Rate constant of H₂ + OH → H₂O + H from the cumulative reaction probability

1. Model and conventions

A model process gas at 1000 K contains H₂ and OH in thermal equilibrium. The bimolecular rate constant k is defined by the forward rate k[H₂][OH]. E is the total energy in the centre-of-mass frame, with its zero at the lowest reactant state, and β = 1/(k_B T). The cumulative reaction probability N(E) is the sum of |S_fi|² over all open reactant channels i and product channels f. A channel comprises the internal, orbital and electronic quantum numbers. Nuclear spin is left out of both N and the reactant partition function Q_r.

The saddle is separable: an inverted parabola of frequency ω along the reaction coordinate, and bound motions with levels E_n. Then

N(E) = Σ_n [1 + exp(2π(E_n − E)/ħω)]⁻¹   (1)

All molecular parameters below are assumed, so the results belong to the model.

- Barrier: ħω = 0.12 eV; lowest saddle level E_0 = 0.25 eV.
- Electronic states: g_r = 4 degenerate reactant states, of which g‡ = 2 cross identical, uncoupled saddles. The others do not react.
- Vibrational quanta: 500 meV for H₂, 450 meV for OH; 450, 300, 130, 80 and 70 meV at the saddle.
- Rotational constants: 7.5 meV for H₂, 2.3 meV for OH; A‡ = 2.2 meV and B‡ = 0.35 meV for the saddle, a symmetric top.

Vibrations are harmonic and rotations classical. The symmetry number is 2 for H₂ and 1 for the saddle. With ε_j for the vibrational quanta,

Q‡ = Σ_n exp[−β(E_n − E_0)] = g‡ √π (k_B T)^(3/2) / (B‡ √A‡) × Π_j (1 − e^(−βε_j))⁻¹

q_int = (k_B T)² / (2 B_H₂ B_OH) × Π_j (1 − e^(−βε_j))⁻¹

The first product runs over the saddle, the second over the reactants.

2. WRONG ATTEMPT: the answer in this section is false

W1. k Q_r = (2πħ)⁻¹ ∫ N(E) e^(−βE) dE

W2. Inserting (1) gives k Q_r = (k_B T/2πħ) κ Q‡ e^(−βE_0), with κ = u/sin u and u = ħω/(2k_B T).

W3. The reactants are described by their rotations and vibrations: Q_r = q_int.

W4. Hence k = 1.24 × 10¹⁴ s⁻¹. (Wrong.)

3. The symptom

The unit gives it away. A rate k[H₂][OH] per volume and time requires k in volume per time, but W4 has s⁻¹. A factor with the unit 1/volume is missing from Q_r.

A second check finds a fault that units cannot show. Attach to the reactants a twofold label that takes no part in the motion. N doubles, because each channel occurs twice. The rate constant is an average over reactant states and must stay the same, so Q_r must double too. In W3 it does not, because q_int counts no electronic states.

4. The faulty line

W3 is faulty. W1 and W2 stand, as the derivation now shows. The correct line is

Q_r = g_r q_int q_tr,   q_tr = (μ k_B T / 2πħ²)^(3/2)   (2)

where μ is the reduced mass of H₂ and OH, and q_tr is the partition function of relative translation per volume.

5. The mended derivation

Step 1: average over reactants. For internal state i and relative momentum p, the cross section averaged over directions is σ_i = (πħ²/p²) N_i(E). Here N_i is the part of N that starts from i, summed over orbital quantum numbers. Weight the speed p/μ times σ_i with the Boltzmann factor and the density of states 4πp² dp/(2πħ)³. With dE = (p/μ) dp,

[4πp² dp/(2πħ)³] (p/μ) (πħ²/p²) N_i = N_i dE/(2πħ)

Summing over i gives the right side of W1. The normalising denominator is the same sum without (p/μ)σ_i. Its momentum integral is q_tr, its internal sum is g_r q_int, and (2) follows.

Step 2: flux form. Let h be 1 on the product side of a dividing surface and 0 elsewhere. The flux operator is F = (i/ħ)[H, h]. Take energy-normalised scattering states ψ_i with one incoming channel i, from either side, and no bound state at E. Then δ(E − H) = Σ_i |ψ_i⟩⟨ψ_i|. Place the surface far out among the products, and let P project onto product channels. Each channel wave of unit amplitude carries flux 1/(2πħ), and cross terms between incoming and outgoing waves cancel. So

2πħ ⟨ψ_i|F|ψ_j⟩ = (S†PS − P)_ij

Since S is unitary and P² = P,

½ tr(S†PS − P)² = tr P − tr(P S†PS) = N

The last step holds because the middle expression is the number of product channels less the product-to-product probability. Therefore

N(E) = ½ (2πħ)² tr[F δ(E − H) F δ(E − H)]   (3)

Moving the surface changes h by a function g that is nonzero between the old and new surfaces. F changes by (i/ħ)[H, g]. Between states of equal energy its matrix element is (i/ħ)(E − E)⟨ψ_i|g|ψ_j⟩ = 0 for finite ⟨ψ_i|g|ψ_j⟩, so (3) does not depend on the surface.

Step 3: parabolic saddle. In units with m = ω = ħ = 1, the reaction coordinate has H = (p² − x²)/2 = (uw + wu)/2, where here u = (p + x)/√2, w = (p − x)/√2 and [u, w] = i. Let ε = (E − E_n)/ħω. A wave arriving from the left lives on w > 0 and is w^(−1/2−iε). Its Fourier transform to u is proportional to (−iu)^(−1/2+iε). Transmitted waves have u > 0, reflected ones u < 0, with weights in the ratio e^(πε) : e^(−πε). The transmission probability is 1/(1 + e^(−2πε)), and the sum over n is (1).

Step 4: thermal integral. For ħω < 2πk_B T,

∫ e^(−βE) [1 + exp(2π(E_n − E)/ħω)]⁻¹ dE = k_B T κ e^(−βE_n)

over all real E. This confirms W2. The range below E = 0, where no reactant channel is open, contributes at most the fraction β e^(−cE_n)/(cκ) of each term, with c = 2π/ħω − β. This bound is largest for n = 0, where it is 9.9 × 10⁻⁶.

Step 5: result.

k = (k_B T/2πħ) κ Q‡ e^(−βE_0) / (g_r q_int q_tr)

With masses of 2.016 amu for H₂ and 17.007 amu for OH, q_tr = 1.44 × 10²⁵ cm⁻³ and κ = 1.09. The model rate constant is k = 2.15 × 10⁻¹² cm³/s.

6. Size of the error

The wrong value is g_r q_tr times the right one, a factor of 5.75 × 10²⁵ cm⁻³. To obtain a pure number, take an H₂ density of 10¹⁷ cm⁻³. The true reaction frequency of one OH is k[H₂] = 2.15 × 10⁵ s⁻¹. Reading W4 as this frequency overstates it by a factor of 5.75 × 10⁸.

If q_tr is restored but g_r still forgotten, the unit is right and k comes out as 8.62 × 10⁻¹² cm³/s, too large by the factor 4.

The missing q_tr also distorts the temperature dependence. Because q_tr is proportional to T^(3/2), the local activation energy k_B T² d(ln k)/dT from W4 is too high by (3/2)k_B T = 0.129 eV. The missing g_r, a constant, leaves that energy unchanged.

The rate constant k is plotted on a logarithmic scale against temperature, with the masses and all molecular parameters held at the values above; W4 is multiplied by a constant volume that makes it agree with the correct k at 1000 K. Forgetting g_r shifts the curve upwards by the same factor at every temperature. The scaled W4 rises too steeply, lying below the correct curve on the cold side of the matching point and above it on the hot side.

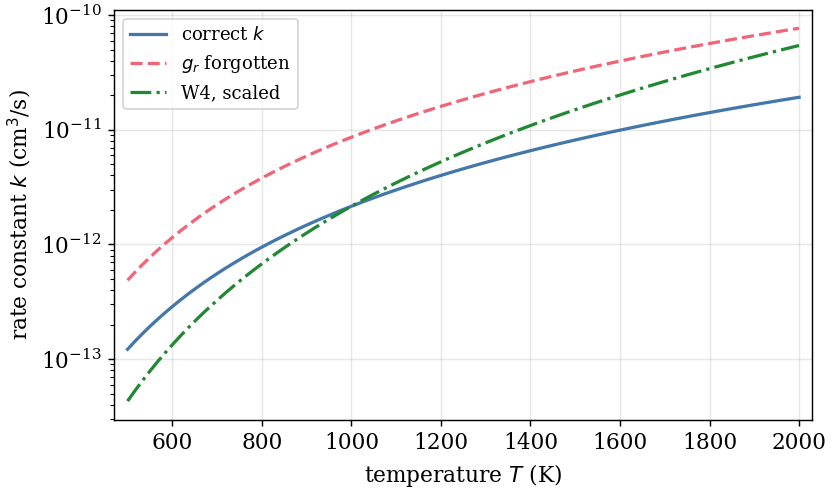

